# Orientation and alignment of dipoles in a gas: the Langevin–Debye results

An electric field turns polar molecules towards itself, while thermal motion spreads their directions. Two averages describe the outcome. The **orientation** $\langle\cos\theta\rangle$ distinguishes a dipole along the field from one against it. The **alignment** $\langle P_2\rangle=\tfrac12\langle 3\cos^2\theta-1\rangle$ treats these two directions alike. This guide derives both and applies them to a model of CHF$_3$ gas at 1 bar. At each **Predict** prompt, cover the lines below it and write down your own answer first.

## 1. Premises and conventions

1. The gas is in equilibrium at temperature $T$ and obeys classical statistical mechanics.
2. The molecules do not interact, and each feels the same uniform static field $E\ge 0$ along $+z$.
3. Each molecule is a rigid symmetric top. Its permanent dipole $\mu>0$ lies along the symmetry axis and points from negative to positive charge. The angle between dipole and field is $\theta$.
4. The field also induces a dipole proportional to $E$. The polarisability is $\alpha_\parallel$ along the axis and $\alpha_\perp$ across it, both independent of $E$ and $T$.

SI units are used, so a polarisability has the unit C m² V⁻¹. Dividing it by $4\pi\varepsilon_0$ gives the polarisability volume. We write

$$\Delta\alpha=\alpha_\parallel-\alpha_\perp,\qquad \bar\alpha=\tfrac13(\alpha_\parallel+2\alpha_\perp),\qquad u=\cos\theta .$$

**The energy.** The field has component $Eu$ along the axis and $E\sqrt{1-u^2}$ across it. Projecting the two induced dipoles back onto $z$ gives $\alpha_\parallel Eu^2+\alpha_\perp E(1-u^2)$. The total moment along the field at fixed orientation is therefore

$$m(u)=\mu u+(\alpha_\perp+\Delta\alpha\,u^2)E .$$

At fixed orientation the energy changes by $dU=-m\,dE$. Integration from zero field gives

$$U(u)=-\mu E u-\tfrac12(\alpha_\perp+\Delta\alpha\,u^2)E^2 .$$

The factor $\tfrac12$ belongs to the induced part because that moment grows with the field.

## 2. From phase space to a distribution of angles

**Predict.** The kinetic energy of a top depends on $\theta$. Does this spoil the simple weight $e^{-U/kT}\sin\theta\,d\theta$?

With Euler angles $\phi,\theta,\psi$ and principal moments of inertia $I_1,I_1,I_3$, the kinetic energy is

$$K=\frac{p_\theta^2}{2I_1}+\frac{(p_\phi-p_\psi\cos\theta)^2}{2I_1\sin^2\theta}+\frac{p_\psi^2}{2I_3}.$$

The canonical weight is $e^{-(K+U)/kT}\,d\phi\,d\theta\,d\psi\,dp_\phi\,dp_\theta\,dp_\psi$. Integrate over $p_\phi$ first. The shift $p_\psi\cos\theta$ moves the centre of the Gaussian and leaves its area unchanged, so the result is $\sqrt{2\pi I_1kT}\,\sin\theta$. The other two integrals give $\sqrt{2\pi I_3kT}$ and $\sqrt{2\pi I_1kT}$, which do not contain $\theta$.

The kinetic energy thus supplies the factor $\sin\theta$ and nothing else that depends on angle. A linear molecule lacks the $\psi$ terms, and its $p_\phi$ integral gives the same $\sin\theta$.

Since $\sin\theta\,d\theta=-du$, the variable $u$ runs over $[-1,1]$ with weight $e^{-U/kT}$. Define

$$x=\frac{\mu E}{kT},\qquad y=\frac{\Delta\alpha E^2}{2kT},\qquad Q(x,y)=\frac12\int_{-1}^{1}e^{xu+yu^2}\,du .$$

The term $\alpha_\perp E^2/2$ is the same for every orientation, so it cancels from the averages:

$$\langle f\rangle=\frac{1}{2Q}\int_{-1}^{1}f(u)\,e^{xu+yu^2}\,du .$$

## 3. Orientation of a permanent dipole

Begin with $\Delta\alpha=0$, hence $y=0$. Direct integration gives, for $x>0$,

$$Q=\frac12\int_{-1}^{1}e^{xu}\,du=\frac{\sinh x}{x}.$$

**Predict.** Which operation on $Q$ produces $\langle u\rangle$ without another integral?

Differentiating the integrand with respect to $x$ brings down one factor $u$. Hence $\langle u\rangle=Q'/Q=d\ln Q/dx$. With $\ln Q=\ln\sinh x-\ln x$,

$$\boxed{\langle\cos\theta\rangle=L(x)=\coth x-\frac1x}$$

This is the Langevin function. For large $x$, $\coth x$ tends to 1 with an exponentially small difference, so $L(x)$ approaches $1-1/x$.

## 4. Alignment of a permanent dipole

**Predict.** Two derivatives give $\langle u^2\rangle=Q''/Q$. Can you find this ratio from $xQ=\sinh x$ without differentiating a quotient?

Differentiate $xQ=\sinh x$ twice. The left side becomes $xQ''+2Q'$, and the right side returns to $\sinh x=xQ$. Division by $xQ$ gives

$$\frac{Q''}{Q}+\frac{2}{x}\frac{Q'}{Q}=1
\quad\Longrightarrow\quad
\langle u^2\rangle=1-\frac{2L(x)}{x}.$$

Insert this in the definition of $P_2$:

$$\langle P_2\rangle=\frac12\left[3-\frac{6L(x)}{x}-1\right],$$

$$\boxed{\langle P_2\rangle=1-\frac{3L(x)}{x}}$$

Rearranged, this reads $L(x)=\dfrac{x}{3}\,\bigl(1-\langle P_2\rangle\bigr)$. For $\Delta\alpha=0$ the alignment is therefore the fraction by which the orientation falls short of $x/3$. The next section shows that $x/3$ is the weak-field law.

## 5. Expansion in the field

Restore $\Delta\alpha$. Since $x$ is of order $E$ and $y$ is of order $E^2$, the exponential must be sorted by powers of $E$, with $y$ counted as two powers.

**Predict.** Which powers of $u$ survive integration over $[-1,1]$, and what are their averages at zero field?

Odd powers vanish. For even powers, $\tfrac12\int_{-1}^{1}u^2du=\tfrac13$ and $\tfrac12\int_{-1}^{1}u^4du=\tfrac15$. The terms of the exponential with $u^2$ and $u^4$ have coefficients

$$u^2:\ \frac{x^2}{2}+y,\qquad\qquad
u^4:\ \frac{x^4}{24}+\frac{x^2y}{2}+\frac{y^2}{2}.$$

Therefore $Q=1+q_2+q_4+O(E^6)$, where

$$q_2=\frac{x^2}{6}+\frac y3,\qquad q_4=\frac{x^4}{120}+\frac{x^2y}{10}+\frac{y^2}{10}.$$

The logarithm through fourth order is $\ln Q=q_2+q_4-\tfrac12q_2^2$, with

$$\tfrac12q_2^2=\frac{x^4}{72}+\frac{x^2y}{18}+\frac{y^2}{18}.$$

Subtracting term by term gives

$$\ln Q=\frac{x^2}{6}+\frac y3-\frac{x^4}{180}+\frac{2x^2y}{45}+\frac{2y^2}{45}+O(E^6).$$

Set $y=0$ and differentiate with respect to $x$:

$$L(x)=\frac x3-\frac{x^3}{45}+O(x^5).$$

The first term is the linear response. The second is the saturation term, and its negative sign means that the orientation grows more slowly than the linear law.

How far can the linear law be trusted, and how does the alignment grow meanwhile? The plot shows $L(x)$, its weak-field law $x/3$ and $\langle P_2\rangle$ against $x$ for $\Delta\alpha=0$. The linear law is too high by 6.5 % at $x=1$ and by 49 % at $x=3$, while the alignment starts off flat and stays below the orientation throughout the range shown.

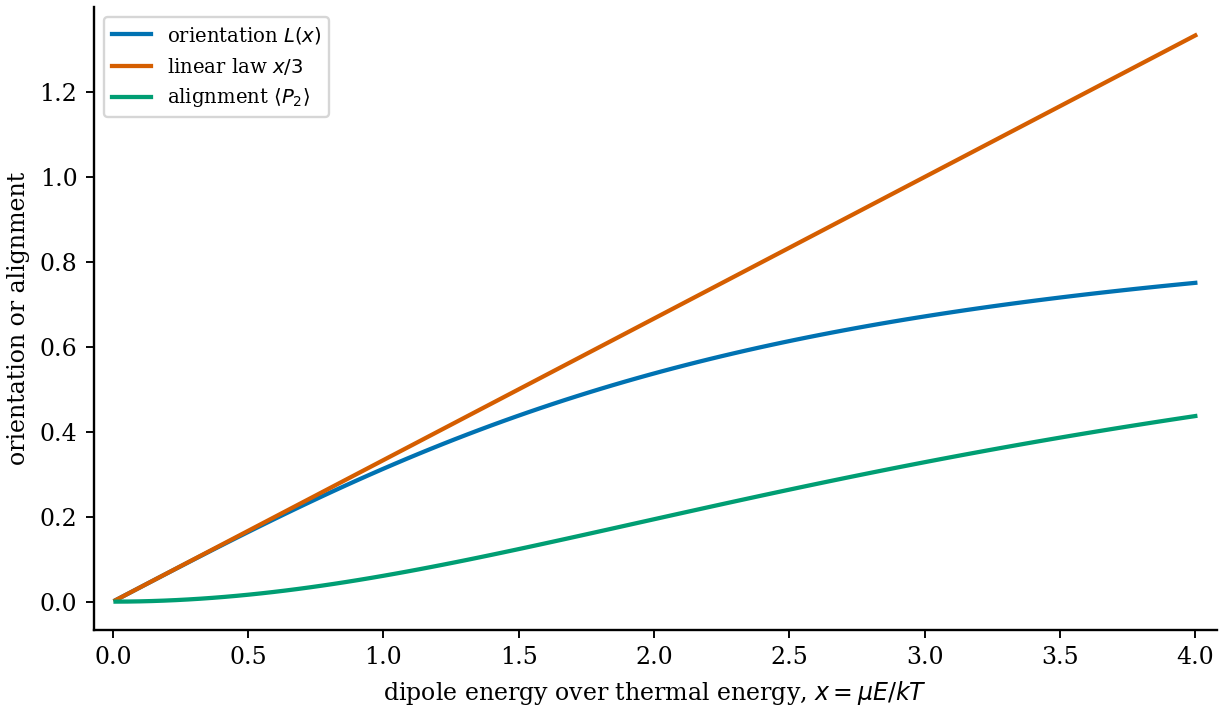

## 6. The mean moment and the Debye polarisability

The mean moment contains the permanent and the induced part.

**Predict.** Why can both parts be found from one derivative with respect to $E$?

From Section 1, $m=-\partial U/\partial E$ at fixed orientation. Averaging with the Boltzmann weight gives

$$\langle m\rangle=kT\frac{\partial}{\partial E}\left[\ln Q+\frac{\alpha_\perp E^2}{2kT}\right].$$

The term with $\alpha_\perp$, which cancelled from the angular averages, has to be restored here because it depends on $E$.

The quadratic terms in the bracket are

$$\frac{\mu^2E^2}{6(kT)^2}+\frac{\Delta\alpha E^2}{6kT}+\frac{\alpha_\perp E^2}{2kT}.$$

Their derivative times $kT$ is

$$\left[\frac{\mu^2}{3kT}+\frac{\Delta\alpha}{3}+\alpha_\perp\right]E .$$

Since $\alpha_\perp+\Delta\alpha/3=\bar\alpha$, the weak-field law is

$$\boxed{\langle m\rangle=\left(\bar\alpha+\frac{\mu^2}{3kT}\right)E+O(E^3)}$$

The induced part does not depend on temperature, by premise 4. The orientational part varies as $1/T$. A plot of the total polarisability against $1/T$ is therefore a straight line with slope $\mu^2/3k$ and intercept $\bar\alpha$.

**Predict.** Is $-\mu x^3/45$ the whole cubic term when $\Delta\alpha\neq0$?

It is not. Each fourth-order term of $\ln Q$ is proportional to $E^4$, so its derivative is $4/E$ times the term. This gives the cubic moment

$$m_3=\frac{E^3}{45kT}\left[2(\Delta\alpha)^2+\frac{4\Delta\alpha\,\mu^2}{kT}-\frac{\mu^4}{(kT)^2}\right].$$

For $\Delta\alpha=0$ the last term remains, and it equals $-\mu x^3/45$. The other two terms arise because the anisotropy changes the distribution of angles and also makes the induced moment in $m(u)$ depend on the angle.

## 7. Alignment with anisotropic polarisability

**Predict.** Through second order in $E$, the coefficient of $u^2$ in the weight is $x^2/2+y$. Will the permanent dipole and the anisotropy contribute separately or in a product?

Through this order the weight is

$$e^{xu+yu^2}=1+xu+\left(\frac{x^2}{2}+y\right)u^2+O(E^3).$$

The constant term contributes nothing to $\langle P_2\rangle$, because $\tfrac12\int_{-1}^{1}P_2\,du=0$. The linear term contributes nothing because $uP_2(u)$ is odd. For the quadratic term we need

$$\frac12\int_{-1}^{1}u^2P_2(u)\,du=\frac12\left(\frac35-\frac13\right)=\frac{2}{15}.$$

The denominator $Q$ differs from 1 at order $E^2$, which changes the ratio at order $E^4$. Terms of order $E^3$ in the weight are odd in $u$ and also drop out. Thus

$$\langle P_2\rangle=\frac{2}{15}\left(\frac{x^2}{2}+y\right)+O(E^4),$$

$$\boxed{\langle P_2\rangle=\frac1{15}\left[\left(\frac{\mu E}{kT}\right)^2+\frac{\Delta\alpha E^2}{kT}\right]+O(E^4)}$$

The two contributions add. Both are proportional to $E^2$, so reversing the field leaves the alignment unchanged. A positive $\Delta\alpha$ strengthens the alignment along the field, and a negative one weakens it. At $\Delta\alpha=-\mu^2/kT$ the two contributions cancel at this order, although the orientation $x/3$ remains.

The result holds for a linear molecule as well as for the symmetric top, since Section 2 gave the same angular weight for both.

## 8. Illustration: a model of CHF₃ gas at 1 bar

Take a temperature of 300 K, a pressure of 1 bar (100000 Pa) and a field of 10⁶ V/m. The model represents each CHF$_3$ molecule by the symmetric top of Section 1. Its parameters are assumed: a dipole moment of 1.6 D and polarisability volumes of 3.4 Å³ along the axis and 3.6 Å³ across it. The numbers below are results of this model.

**Predict.** Is the field weak in the sense of the expansion? Compare $\mu E$ with $kT$ before reading on.

**Field parameters.** The ratio of dipole energy to thermal energy is $x=$ 0.00129. The anisotropy parameter is $y=$ −2.69 × 10⁻⁹. Both are small in magnitude compared with 1, so we use the leading terms.

**Orientation.** The mean cosine is $x/3=$ 4.30 × 10⁻⁴.

**Alignment.** The boxed result of Section 7 gives $\langle P_2\rangle=$ 1.10 × 10⁻⁷. The ratio of the anisotropy contribution to the dipole contribution is $\Delta\alpha\,kT/\mu^2=$ −0.00324. Its negative sign follows from the assumed $\alpha_\parallel<\alpha_\perp$.

**Polarisability.** Expressed as volumes, the two parts are:

| Part | Polarisability volume / Å³ |
|---|---|
| Induced, $\bar\alpha/4\pi\varepsilon_0$ | 3.53 |
| Orientational, $\mu^2/(12\pi\varepsilon_0kT)$ | 20.6 |
| Sum | 24.1 |

The orientational part is the larger one in this model. The ratio of the cubic moment $m_3$ to the linear moment is −9.57 × 10⁻⁸.

**Permittivity.** The ideal-gas law gives the number density $n=P/kT=$ 2.41 × 10²⁵ m⁻³, where $P$ is the pressure. The polarisation density is $n\langle m\rangle$. By premise 2 the field on a molecule is the uniform field $E$ in the gas, so the relative permittivity satisfies

$$\varepsilon_r-1=\frac{n\langle m\rangle}{\varepsilon_0E}=\frac{n}{\varepsilon_0}\left(\bar\alpha+\frac{\mu^2}{3kT}\right).$$

For the model gas this gives $\varepsilon_r-1=$ 0.00732.